SOLUTION KEY: Hyperspherical Hamiltonian and adiabatic potential curves of a two-electron ion

Premises and conventions

The nucleus is a fixed point charge Z. The electrons are nonrelativistic and interact through Coulomb forces. Hartree atomic units are used: lengths in bohr, energies in hartree. The Hamiltonian is

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.

Hyperspherical coordinates replace r₁ and r₂ by a radius R and an angle α:

r₁ = R cos α, r₂ = R sin α, R² = r₁² + r₂², tan α = r₂/r₁, 0 ≤ α ≤ π/2.

Ω stands for α together with the directions of both electrons, and θ₁₂ is the angle between these directions. The abbreviation w = sin α cos α is used. The volume element is R⁵ dR w² dα dΩ₁ dΩ₂. Brackets ⟨ | ⟩ mean integration over Ω at fixed R with weight w². The angular functions are chosen real.

(a) The Hamiltonian in R and Ω

Step 1. For each electron, ∇² = (1/r)(∂²/∂r²) r − l²/r², where l² is the squared orbital angular momentum. Hence

r₁r₂(∇₁² + ∇₂²)Ψ = (∂²/∂r₁² + ∂²/∂r₂² − l₁²/r₁² − l₂²/r₂²)(r₁r₂Ψ).

Step 2. The variables (r₁, r₂) are Cartesian coordinates of a plane whose polar coordinates are (R, α). Therefore

∂²/∂r₁² + ∂²/∂r₂² = ∂²/∂R² + (1/R)∂/∂R + (1/R²)∂²/∂α².

Step 3. Since r₁r₂ = R²w, the radial part acts on R²Ψ. Division by R² gives

R⁻²[∂²/∂R² + (1/R)∂/∂R](R²Ψ) = Ψ″ + (4/R)Ψ′ + (2/R²)Ψ + (1/R)Ψ′ + (2/R²)Ψ
= Ψ″ + (5/R)Ψ′ + (4/R²)Ψ.

Step 4. Collecting the terms in 1/R² gives

∇₁² + ∇₂² = ∂²/∂R² + (5/R)∂/∂R − Λ²/R²,
Λ² = −(1/w)(∂²/∂α²)w − 4 + l₁²/cos²α + l₂²/sin²α.

Step 5. From r₁₂² = r₁² + r₂² − 2r₁r₂ cos θ₁₂ = R²(1 − sin 2α cos θ₁₂), every Coulomb term is proportional to 1/R. The result is

H = −½[∂²/∂R² + (5/R)∂/∂R − Λ²/R²] + C(Ω)/R,
C(Ω) = −Z/cos α − Z/sin α + 1/√(1 − sin 2α cos θ₁₂).

Step 6. Put Ψ = R^(−5/2)ψ. Then

R^(5/2)[∂²/∂R² + (5/R)∂/∂R]R^(−5/2)ψ = ∂²ψ/∂R² − (15/4)ψ/R².

The first derivative has disappeared, and ψ obeys

[−½∂²/∂R² + h(R)]ψ = Eψ, h(R) = (Λ² + 15/4)/(2R²) + C(Ω)/R.

The norm of Ψ becomes ∫dR⟨ψ|ψ⟩.

(b) Eigenvalues of Λ²

Let the electrons have angular momenta l₁ and l₂, and write Φ = χ(α)/w times the direction functions. The eigenvalue is called λ(λ+4) = (λ+2)² − 4. The equation for χ is

−χ″ + [l₁(l₁+1)/cos²α + l₂(l₂+1)/sin²α]χ = (λ+2)²χ.

Insert χ = cos^p α sin^q α P(y) with p = l₁+1, q = l₂+1 and y = cos 2α. The prefactor χ₀ = cos^p α sin^q α satisfies

χ₀″/χ₀ = p(p−1)/cos²α + q(q−1)/sin²α − (p+q)².

Its first two terms cancel the centrifugal terms. What remains is

(1−y²)P″ + [p − q − (p+q+1)y]P′ + ¼[(λ+2)² − (p+q)²]P = 0.

This is the equation of the Jacobi polynomials with upper indices q−½ and p−½. They form a complete set for the regular solutions. For a polynomial of degree m the coefficient of y^m must vanish:

−m(m−1) − (p+q+1)m + ¼[(λ+2)² − (p+q)²] = 0, so (λ+2)² = (2m+p+q)².

With the non-negative root,

λ = l₁ + l₂ + 2m, m = 0, 1, 2, …

For l₁ = l₂ = 0 the functions are χ ∝ sin 2nα with n = m+1. Exchange of the electrons is α → π/2 − α. A singlet has a symmetric spatial function, which for l₁ = l₂ = 0 selects odd n.

(c) Adiabatic curves and coupled equations

At each fixed R define the curves by

h(R)Φ_μ(R;Ω) = U_μ(R)Φ_μ(R;Ω), ⟨Φ_μ|Φ_ν⟩ = δ_μν.

Expand ψ = Σ_ν F_ν(R)Φ_ν(R;Ω), differentiate twice and project on Φ_μ:

[−½d²/dR² + U_μ − E]F_μ − Σ_ν[P_μν dF_ν/dR + ½Q_μν F_ν] = 0,
P_μν = ⟨Φ_μ|∂Φ_ν/∂R⟩, Q_μν = ⟨Φ_μ|∂²Φ_ν/∂R²⟩.

Differentiating ⟨Φ_μ|Φ_μ⟩ = 1 once gives P_μμ = 0. Differentiating twice gives Q_μμ = −⟨∂Φ_μ/∂R|∂Φ_μ/∂R⟩. The diagonal correction to the curve is therefore

W_μ(R) = −½Q_μμ = ½⟨∂Φ_μ/∂R|∂Φ_μ/∂R⟩ ≥ 0.

(d) Start of the curves, R → 0

Multiply h(R) by R²:

R²h(R) = ½(Λ² + 15/4) + R C(Ω).

By Hardy's inequality the Coulomb singularities of C are form-bounded relative to Λ² with arbitrarily small bound. Kato's perturbation theory in the parameter R then applies. Since λ(λ+4) + 15/4 = (λ+2)² − ¼,

U_μ(R) = [(λ+2)² − ¼]/(2R²) + c_μ/R + O(1),

where c_μ is an eigenvalue of C within the degenerate functions of that λ and symmetry. The ¹S ground channel has λ = 0 and starts as 15/(8R²).

(e) End of the curves, R → ∞

Consider a curve that ends on a fixed hydrogenic level N of the inner electron. Let electron 2 be the inner one and set x = Rα, with x kept finite. The region near α = π/2 is the copy required by exchange. The overlap of the two copies is exponentially small, because the level N decays as exp(−Zx/N) up to powers of x. Acting on χ = wΦ,

h = −½∂²/∂x² + l₂(l₂+1)/(2x²) − Z/x − (Z−1)/R + O(R⁻²).

The term −(Z−1)/R is the sum of −Z/r₁ → −Z/R and 1/r₁₂ → 1/R. It is the same for all states of the level N, so

U_μ(R) = −Z²/(2N²) − (Z−1)/R + O(R⁻²).

For the ¹S ground channel (N = 1, l₁ = l₂ = 0) the next order follows from three facts.

1. The constant in ½(Λ² + 15/4)/R² acts on χ as −1/(8R²).

2. The expansion −Z/(R sin(x/R)) = −Z/x − Zx/(6R²) + … contributes −Z⟨x⟩/(6R²). With φ = 2Z^(3/2) x e^(−Zx) one has ⟨x⟩ = 3/(2Z), which gives −1/(4R²).

3. The dipole part of 1/r₁₂ is of order x cos θ₁₂/R² and has zero expectation value in an s state.

Together, U₀ = −Z²/2 − (Z−1)/R − 3/(8R²) + O(R⁻³).

The angular function is √R φ(Rα), apart from the normalisation shared by the two copies. Its R-derivative is (1/R)√R(½φ + xφ′) = (1/R)√R(3/2 − Zx)φ. With ⟨x²⟩ = 3/Z²,

W₀ = [9/4 − 3Z⟨x⟩ + Z²⟨x²⟩]/(2R²) = 3/(8R²) to this order.

The diagonal correction cancels the R⁻² term of the ground curve:

U₀ + W₀ = −Z²/2 − (Z−1)/R + O(R⁻³).

(f) Lower and upper bound

Let E be the lowest energy of the chosen symmetry and U₀ the lowest curve of the same symmetry. Let E_low and E_up be the lowest eigenvalues of

−½d²/dR² + U₀ and −½d²/dR² + U₀ + W₀.

Lower bound. For any normalised ψ of this symmetry with finite energy, put f(R) = √⟨ψ|ψ⟩. The Cauchy–Schwarz inequality gives |f′|² ≤ ⟨∂ψ/∂R|∂ψ/∂R⟩. The definition of U₀ gives ⟨ψ|h|ψ⟩ ≥ U₀f². Hence

⟨H⟩ = ∫dR[½⟨∂ψ/∂R|∂ψ/∂R⟩ + ⟨ψ|h|ψ⟩] ≥ ∫dR[½f′² + U₀f²] ≥ E_low.

Upper bound. Take the trial function ψ = F(R)Φ₀(R;Ω) with real normalised F. Because P₀₀ = 0, the cross term vanishes and

⟨H⟩ = ∫dR[½F′² + (U₀ + W₀)F²].

Its minimum over F is E_up, and the Rayleigh–Ritz principle gives E ≤ E_up. In total,

E_low ≤ E ≤ E_up.

Restriction to a subspace. If Ω-functions are limited to a fixed finite set, the same proof brackets the lowest energy E_c of the restricted Hamiltonian. Since E ≤ E_c, the restricted upper bound is also an upper bound to E. The restricted lower value bounds E_c; the proof does not make it a lower bound to E.

(g) Numerical illustration: Li⁺, ¹S ground channel

Here Z = 3. The model keeps two angular functions with l₁ = l₂ = 0, both symmetric under exchange. Averaging 1/r₁₂ over θ₁₂ replaces it by 1/max(r₁, r₂). For 0 < α < π/4 the charge function is then

C(α) = −Z/sin α − (Z−1)/cos α,

and the other half of the range contributes equally.

Step 1. Angular functions. The first is the λ = 0 harmonic, g₀ = (2/√π) sin 2α. The second, g₁, is obtained from

f = sin 2α exp[b(1 − cos α − sin α)], with the assumed model parameter b = 2,

by subtracting its component along g₀ and normalising. Both are functions χ, normalised with ∫₀^(π/2) g² dα = 1.

Step 2. Matrix elements. The kinetic operator on χ is ½(−d²/dα² − ¼). Its eigenfunction g₀ has the value 15/8, so the off-diagonal element with g₁ vanishes. The other diagonal element is

a = ½∫₀^(π/2)[(g₁′)² − ¼g₁²]dα = 21.33.

For the charge element of g₀, use ∫₀^(π/2) sin²2α/sin α dα = 4/3 twice for the attraction and 2∫₀^(π/4) sin²2α/cos α dα = 2√2/3 for the repulsion:

c₀₀ = −(32Z − 8√2)/(3π) = −8.985.

Numerical integration gives c₀₁ = −3.186 and c₁₁ = −17.89.

Step 3. The curve. Define d₀ = ½(a − 15/8), d₁ = ½(c₁₁ − c₀₀) and

ρ(R) = √[(d₀ + d₁R)² + c₀₁²R²].

The lower eigenvalue of the 2×2 matrix of h(R) is

U₀(R) = (a + 15/8)/(2R²) + (c₀₀ + c₁₁)/(2R) − ρ(R)/R².

As R → 0 this starts as 15/(8R²), in agreement with (d). As R → ∞ it tends to 0 because the angular set is fixed, so the model does not reproduce the limit in (e). Its minimum is U₀ = -11.406 hartree at R = 0.420 bohr.

The second angular function deepens the well and lowers the curve throughout the range shown, most strongly at large R. Plotted are U₀(R) of the two-function model and the potential 15/(8R²) + c₀₀/R of g₀ alone, for Z = 3 and b = 2.

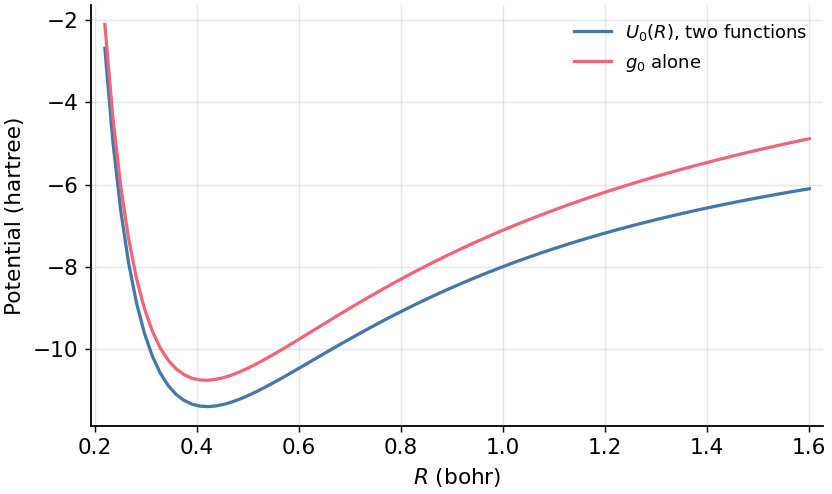

Step 4. The diagonal correction. Write Φ₀ = cos ϑ g₀ + sin ϑ g₁. The lower eigenvector has

cos 2ϑ = (d₀ + d₁R)/ρ, sin 2ϑ = −c₀₁R/ρ.

Differentiation gives ϑ′ = −c₀₁d₀/(2ρ²). Since ⟨∂Φ₀/∂R|∂Φ₀/∂R⟩ = ϑ′²,

W₀(R) = c₀₁²d₀²/(8ρ⁴).

At R = 0.7 bohr the values are U₀ = -9.757 hartree and W₀ = 0.0506 hartree.

Step 5. The radial equation. F vanishes at R = 0 and at R = L = 4 bohr. It is expanded in sin(kπR/L) with k = 1, …, M and M = 99. Potentials are taken at the points R_j = jL/(M+1), and the kinetic matrix is

T_ij = [2/(M+1)] Σ_k ½(kπ/L)² sin[kiπ/(M+1)] sin[kjπ/(M+1)].

Check of the grid: with g₀ alone the potential is 15/(8R²) + c₀₀/R. The nodeless solution R^(5/2)exp(2c₀₀R/5) has the energy −2c₀₀²/25 = -6.459 hartree. The grid gives -6.459 hartree.

Step 6. Result. The lowest eigenvalues on this grid, in hartree, are

without diagonal correction: E_low = -7.288
both channels fully coupled: E_c = -7.238
with diagonal correction: E_up = -7.222

The order E_low < E_c < E_up is the one proved in (f). The width of the bracket is 0.0661 hartree.

Apart from the radial discretisation, E_up is also an upper bound to the ¹S ground-state energy of Li⁺ under the stated premises:

E(Li⁺) ≤ -7.222 hartree = -196.5 eV.